Appendix. Step height of a locally oxidised silicon surface: an inverted ratio and its correction

A.1 Model and conventions

A Si(100) wafer is oxidised in dry O₂ at 1000 °C through a window in a mask, by the reaction Si + O₂ → SiO₂, until the film has the thickness t_f = 100 nm. The mask protects the silicon beneath it and is then removed without loss of silicon or oxide. The coordinate z points out of the wafer, and z = 0 is the original surface, which survives outside the window. Inside the window the oxide occupies −t_c < z < h. Here t_c is the consumed thickness and h is the step height, positive when the oxide stands above the protected silicon. Thus

t_f = t_c + h.  (1)

The model has four premises:

(a) The oxidised region considered is planar, with sharp boundaries.
(b) The film is laterally constrained: a vertical column keeps its cross-section and exchanges no matter with its neighbours.
(c) Every silicon atom taken from the substrate stays in the film.
(d) Each phase has a uniform density, and that of the substrate is the same before and after growth.

The masses per silicon atom are M_s = 28.085 amu in the substrate and M_f = M_s + 2M_O = 60.083 amu in the film, with M_O = 15.999 amu. The densities are assumed parameters, ρ_s = 2.3 g/cm³ and ρ_f = 2.2 g/cm³, so the numerical results belong to this model. The volumes per silicon atom are

v_s = M_s/ρ_s = 0.0203 nm³,  v_f = M_f/ρ_f = 0.0454 nm³.  (2)

A.2 A wrong attempt

The following attempt is wrong, and primes mark its faulty results. It starts from the volume-expansion ratio,

β = v_f/v_s = 2.24,  (W1)

uses this ratio to convert the film thickness into the consumed thickness,

t_c′ = βt_f = 224 nm,  (W2)

and obtains the step from (1):

h′ = t_f − t_c′ = (1 − β)t_f = −124 nm.  (W3)

Its wrong conclusion is that the oxide surface lies 124 nm below the protected silicon.

A.3 The symptom

The sign of the step gives the error away. Since β > 1, each silicon atom occupies more volume after oxidation than before. By (b) and (c) the extra volume stays in its column, so the surface must rise. The attempt predicts a pit.

A count of atoms confirms the fault. Per unit area the film holds

N = t_f/v_f = 2.21 × 10¹⁷ cm⁻²

silicon atoms, whereas (W2) removes t_c′/v_s = β²N = 1.10 × 10¹⁸ cm⁻² from the substrate. A fraction 1 − 1/β² of the removed atoms, or 80.0 %, has vanished, contrary to (c).

The mass balance fails as well. The change of mass per unit area would be ρ_f t_f − ρ_s t_c′ = −0.294 g/m², a loss, in a column that has taken up oxygen and released nothing.

A.4 The faulty line

Line (W1) is a correct definition, and (W3) applies (1) correctly to a wrong input. The fault is in (W2). The ratio β is film volume divided by substrate volume, so it converts a consumed thickness into a film thickness. The opposite conversion requires 1/β. A check of units cannot detect the inversion, because β and 1/β are both pure numbers.

A.5 Mended derivation

Take a column of unit area that reaches down to a fixed plane z = −L, with L > t_c. Before oxidation it contains L/v_s silicon atoms. Afterwards the remaining substrate contains (L − t_c)/v_s and the film contains t_f/v_f. Conservation of silicon requires

L/v_s = (L − t_c)/v_s + t_f/v_f.  (3)

The depth L cancels, leaving t_c/v_s = t_f/v_f, or

t_c/t_f = (M_s/ρ_s)/(M_f/ρ_f) = 1/β = 0.447.  (4)

Substitution in (1) gives the step height,

h = (1 − 1/β)t_f = (β − 1)t_c.  (5)

Equations (4) and (5) hold under premises (a) to (d). They contain no rate constant: growth temperature and crystal orientation act on the step through t_f and the densities. For the present film,

t_c = 44.7 nm,  h = 55.3 nm.

The symptoms are now gone. The step is positive and equals N(v_f − v_s), the volume added by N atoms per unit area. The change of mass per unit area is

ρ_f t_f − ρ_s t_c = N(M_f − M_s) = 2M_O N = 0.117 g/m²,

which is the mass of one O₂ molecule for each silicon atom oxidised.

A.6 Size of the error

Comparison of (W3) with (5) gives, for β ≠ 1,

h′/h = −β,  h′ − h = −(β − 1/β)t_f.  (6)

The wrong step, −124 nm in place of 55.3 nm, has the opposite sign and 2.24 times the correct magnitude. The error is −179 nm, whose magnitude is 1 + β = 3.24 times the correct step.

Could the inverted ratio give the right step for some other value of β? The plot shows h from (5) and h′ from (W3) against β at fixed t_f = 100 nm, with the present film marked at β = 2.24. The curves meet only at β = 1, where there is no step, and have opposite signs everywhere else: as β grows, h rises ever more slowly and stays below t_f, while h′ falls linearly without bound.

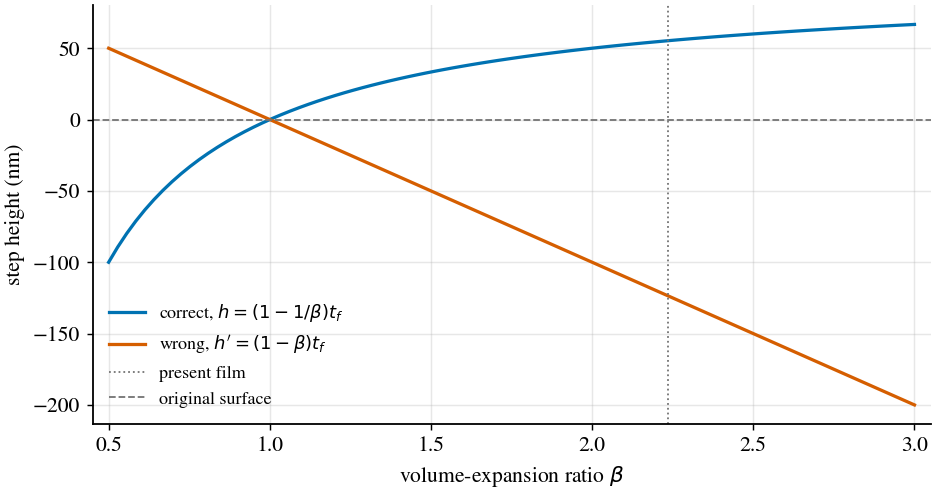

Discarding the minus sign does not repair the result. By (5), |h′| = (β − 1)t_f is the step that results when 100 nm of silicon is consumed, and it overstates the step of the present film by 124 %.

If the oxide is stripped without loss of silicon, the window is left as a recess of depth t_c. The inverted ratio puts this depth at 224 nm in place of 44.7 nm, too deep by the factor β² = 5.00.